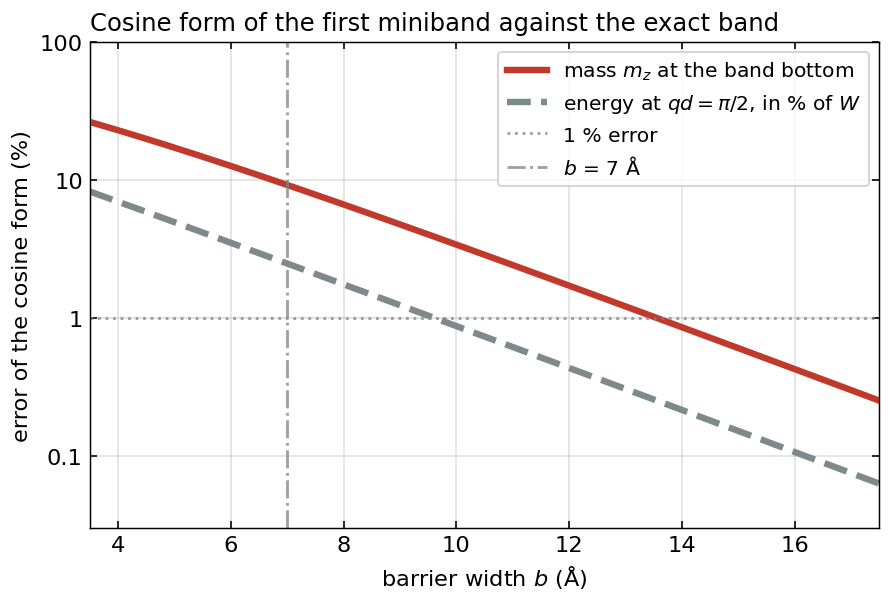

Stack two kinds of semiconductor in turn, layer upon layer, and an electron in the stack meets a row of valleys separated by walls. It can't climb the walls, but it can leak through them. That leakage turns the single lowest energy of one valley into a narrow band of allowed energies.

There is a short formula for this band:

$$E = E_{\text{bottom}} + \frac{W}{2}\,(1-\cos\theta)$$

Here $W$ is the width of the band, and $\theta$ says how far the electron's wave advances in its cycle from one valley to the next. The formula is exact at the bottom of the band ($\theta = 0$) and at the top ($\theta = \pi$), because it is pinned there. How good is it elsewhere?

The figure compares it with the full solution of the same idealised stack, with valleys 26 Å wide (1 Å is a ten-billionth of a metre) and walls of width $b$. The grey dashed curve tests the energy halfway, at $\theta = \pi/2$ (labelled $qd$ in the figure), as a percentage of $W$. The red curve tests the electron's effective mass, which tells how sluggishly it responds to a push along the stack. This mass depends on how sharply the energy curve bends at its bottom: the sharper the bend, the lighter the electron.

Both errors shrink as the walls thicken. The cosine describes an electron that hops only between neighbouring valleys. The full solution also contains a weaker link to the valley after next. That link has to reach through two walls, so thickening the walls hurts it more than it hurts the ordinary hop. Follow the red curve from 10 % down to 1 %, or the grey one from 1 % down to 0.1 %: either way, it takes between six and seven ångströms of extra wall.

Now compare the curves with each other. At $b = 16$ Å, the grey one is close to 0.1 % and the red one just above 0.4 %. Why four times as much, for the same formula and the same stack?

The link to the valley after next adds a small ripple, $\cos 2\theta$, to the energy curve. It goes up and down twice as fast as the main wave, and doubling the pace of a wave makes its bends four times as sharp. So a ripple with 1 % of the main wave's height shifts the halfway energy by 1 % of $W$, but changes the bend at the bottom by 4 %. The mass feels the bend.

With this one ripple alone, the ratio would be exactly four. Towards the left edge of the figure the curves draw a little closer together, to a ratio nearer three. There the walls are so thin that links to still more distant valleys matter too.

So "good enough" depends on what you want to know. Take the dotted line as your standard, an error of 1 %:

- **For the halfway energy**, the formula will do from a wall width of about 9.6 Å upwards.
- **For the mass**, it will do only from about 13.6 Å upwards.

The price of asking about the mass is some 4 Å of extra wall.

With a looser standard, thinner walls qualify. Suppose you can live with 5 %, and your walls are 7 Å wide. Go up the vertical line and see which curve you meet below 5 % and which above: one of your two questions can be answered with the short formula, and the other needs the full calculation.

These limits belong to this stack; other materials or valley widths would move them. And below about 10 Å a wall is only a few atoms thick, so that treating it as a smooth, uniform block becomes doubtful in itself. There, even the "full" solution should be taken with care.

A run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
